Interaction parameter of GaAs(1−x)Sb(x) from solid–vapour equilibrium at 600 °C

PROBLEM

Unstrained GaAs(1−x)Sb(x) is held in equilibrium with a vapour that contains As4 and Sb4. Four runs give the GaSb mole fraction x of the solid and the pressure ratio r = p(Sb4)/p(As4) at its surface. The readings are made for this exercise and rounded as data are.

Run 1: x = 0.060, r = 1.4 × 10⁴
Run 2: x = 0.140, r = 1.4 × 10⁵
Run 3: x = 0.870, r = 5.0 × 10⁵
Run 4: x = 0.950, r = 7.8 × 10⁶

Standard errors, rounding included:
– σx = 0.002 in each x
– σr = 0.08 in each ln r
– σT = 2 K in the temperature, which is common to all runs

The errors are independent, with zero mean.

Premises:
– The solid is a single-phase regular solution of GaAs and GaSb, with excess Gibbs energy W x(1−x) per mole of formula units.
– The vapour is ideal.
– K is the equilibrium constant of GaAs + ¼ Sb4 = GaSb + ¼ As4, with pure solids and one common standard pressure as standard states.

Find:
(a) W and ln K
(b) their standard errors
(c) whether the solid has a miscibility gap at this temperature, and if so its edges and the ratio r at which the two solids coexist

SOLUTION

1. Isotherm

Molar Gibbs energy of mixing, divided by RT, with w = W/RT:

φ(x) = x ln x + (1−x) ln(1−x) + w x(1−x)

Exchanging As for Sb in the solid changes φ at the rate

F(x) = dφ/dx = ln[x/(1−x)] + w(1−2x)

Equilibrium of the exchange reaction:

μ(GaSb) − μ(GaAs) = ¼ μ(Sb4) − ¼ μ(As4)

The left side is its pure-solid value plus RT F(x). The right side is its standard value plus ¼ RT ln r. The standard terms combine to RT ln K, so

ln[x/(1−x)] + w(1−2x) = ln K + ¼ ln r

Other vapour species do not alter this relation, since p(As4) and p(Sb4) are the equilibrium partial pressures of the tetramers themselves.

2. Straight line

Define for each run

u = 1 − 2x
y = ln[x/(1−x)] − ¼ ln r

The isotherm becomes y = ln K − w u. The slope gives −w, the intercept ln K.

Run 1: u = 0.88, y = -5.1382
Run 2: u = 0.72, y = -4.7776
Run 3: u = -0.74, y = -1.3796
Run 4: u = -0.90, y = -1.0230

Least squares with equal weights. Let ū and ȳ be the means, dᵢ = uᵢ − ū, and S = Σ dᵢ²:

w = −Σ dᵢ yᵢ / S
ln K = ȳ + w ū

With ū = -0.010 and S = 2.650:

w = 2.318
ln K = -3.103
W = RT w = 16.83 kJ/mol

3. How errors in x and r reach the line

An error in x moves both u and y, so the usual formula for an error in y alone does not apply. Start from the normal equations, with residuals eᵢ = yᵢ − ln K + w uᵢ:

Σ eᵢ = 0
Σ uᵢ eᵢ = 0

Vary the data to first order about a set that lies on the line. There eᵢ = 0, so the term Σ eᵢ δuᵢ drops out:

Σ δeᵢ = 0
Σ uᵢ δeᵢ = 0
δeᵢ = εᵢ − δ(ln K) + uᵢ δw

Here εᵢ collects the direct effect of the data errors:

εᵢ = δyᵢ + w δuᵢ = gᵢ δxᵢ − ¼ δ(ln rᵢ)
gᵢ = 1/[xᵢ(1−xᵢ)] − 2w

The two conditions are those of a line fitted to the εᵢ. Hence

δw = −Σ dᵢ εᵢ / S
δ(ln K) = Σ cᵢ εᵢ, with cᵢ = ¼ − ū dᵢ/S

For independent errors, each εᵢ has the standard error

sᵢ = √(gᵢ² σx² + σr²/16)

and therefore

σ(w)² = Σ dᵢ² sᵢ² / S²
σ(ln K)² = Σ cᵢ² sᵢ²

The coefficients are evaluated with the readings and the fitted w.

Run 1: g = 13.09, s = 0.0330, e = 0.0045
Run 2: g = 3.67, s = 0.0213, e = -0.0058
Run 3: g = 4.21, s = 0.0217, e = 0.0077
Run 4: g = 16.42, s = 0.0384, e = -0.0065

Each residual is smaller in magnitude than the s of its run: the four readings agree with one line within their errors.

σ(w) = 0.019
σ(ln K) = 0.015

Run 4 contributes most to σ(w)², a share of 46 %.

4. Temperature

The fit yields w without using T. T enters when w is turned into W = RT w:

σ(W)² = (RT σ(w))² + (R w σT)²

First term alone: 0.138 kJ/mol. Second term alone: 0.039 kJ/mol. Together:

σ(W) = 0.14 kJ/mol

The fitted ln K belongs to the actual temperature of the runs.

5. A common calibration error

Let every r be too large by the same factor f. Then every εᵢ equals −¼ ln f. Since Σ dᵢ = 0:

δw = 0
δ(ln K) = −¼ ln f

W is thus immune to a common factor in the pressure ratios; ln K is not.

6. Miscibility gap

The curvature of φ is 1/[x(1−x)] − 2w. At x = ½ it equals 4 − 2w, which is negative for w > 2. The fitted w exceeds 2 by 17 standard errors, so the fitted model has a gap.

φ is symmetric about x = ½. For w > 2 it has two equal minima, and the horizontal line through them is the common tangent. The edges x_b and 1 − x_b therefore satisfy F = 0:

ln[x_b/(1−x_b)] + w(1−2x_b) = 0, with x_b < ½

Differentiate with respect to w:

dx_b/dw = −(1−2x_b)/g_b, with g_b = 1/[x_b(1−x_b)] − 2w

Numerically:

lower edge x_b = 0.197
upper edge 1 − x_b = 0.803
σ(x_b) = 0.007

Runs 1 and 2 lie below the lower edge, runs 3 and 4 above the upper one. This agrees with the single-phase premise.

At coexistence F = 0, so the isotherm gives

ln r* = −4 ln K
σ(ln r*) = 4 σ(ln K)

r* = 2.46 × 10⁵, with a standard error of 0.059 in ln r*. This ratio lies between those of runs 2 and 3, as it must for solids on opposite sides of the gap.

The four readings lie close to the fitted isotherm, which crosses the level r* three times: at the two edges of the gap and at x = ½. Between the edges the curve first rises above r*, then falls below it and returns. The curve gives r against x at 600 °C, with w = 2.318 and ln K = -3.103 held fixed.

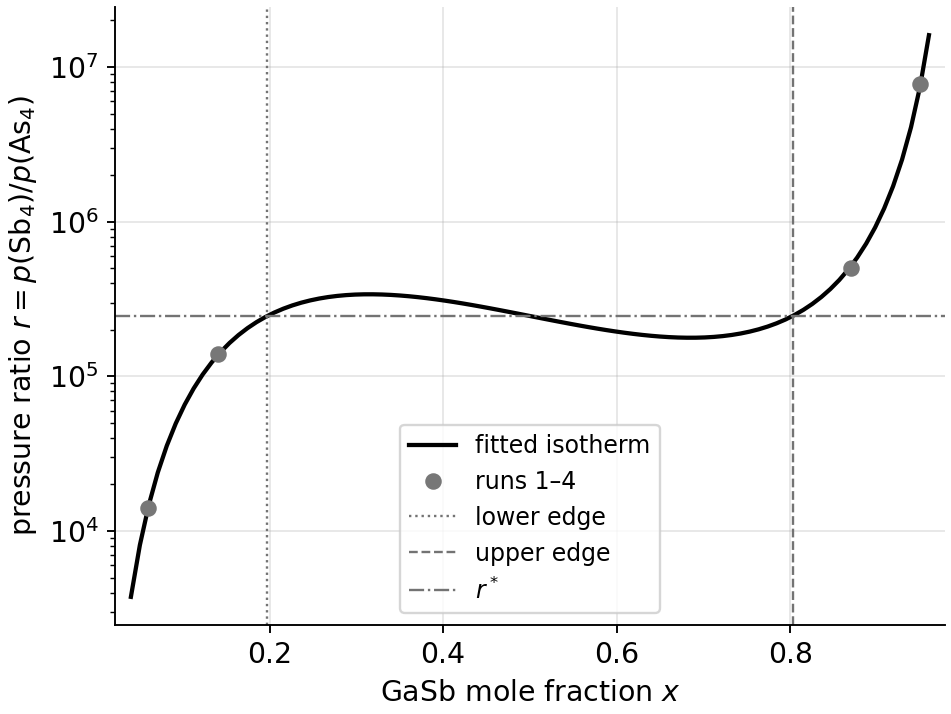

ANSWER

(a), (b)
W = 16.83 ± 0.14 kJ/mol
ln K = -3.103 ± 0.015

(c) The model has a gap from x = 0.197 to x = 0.803, each edge ± 0.007. The two solids coexist at r* = 2.46 × 10⁵.

These values are those of the exercise data under the stated premises.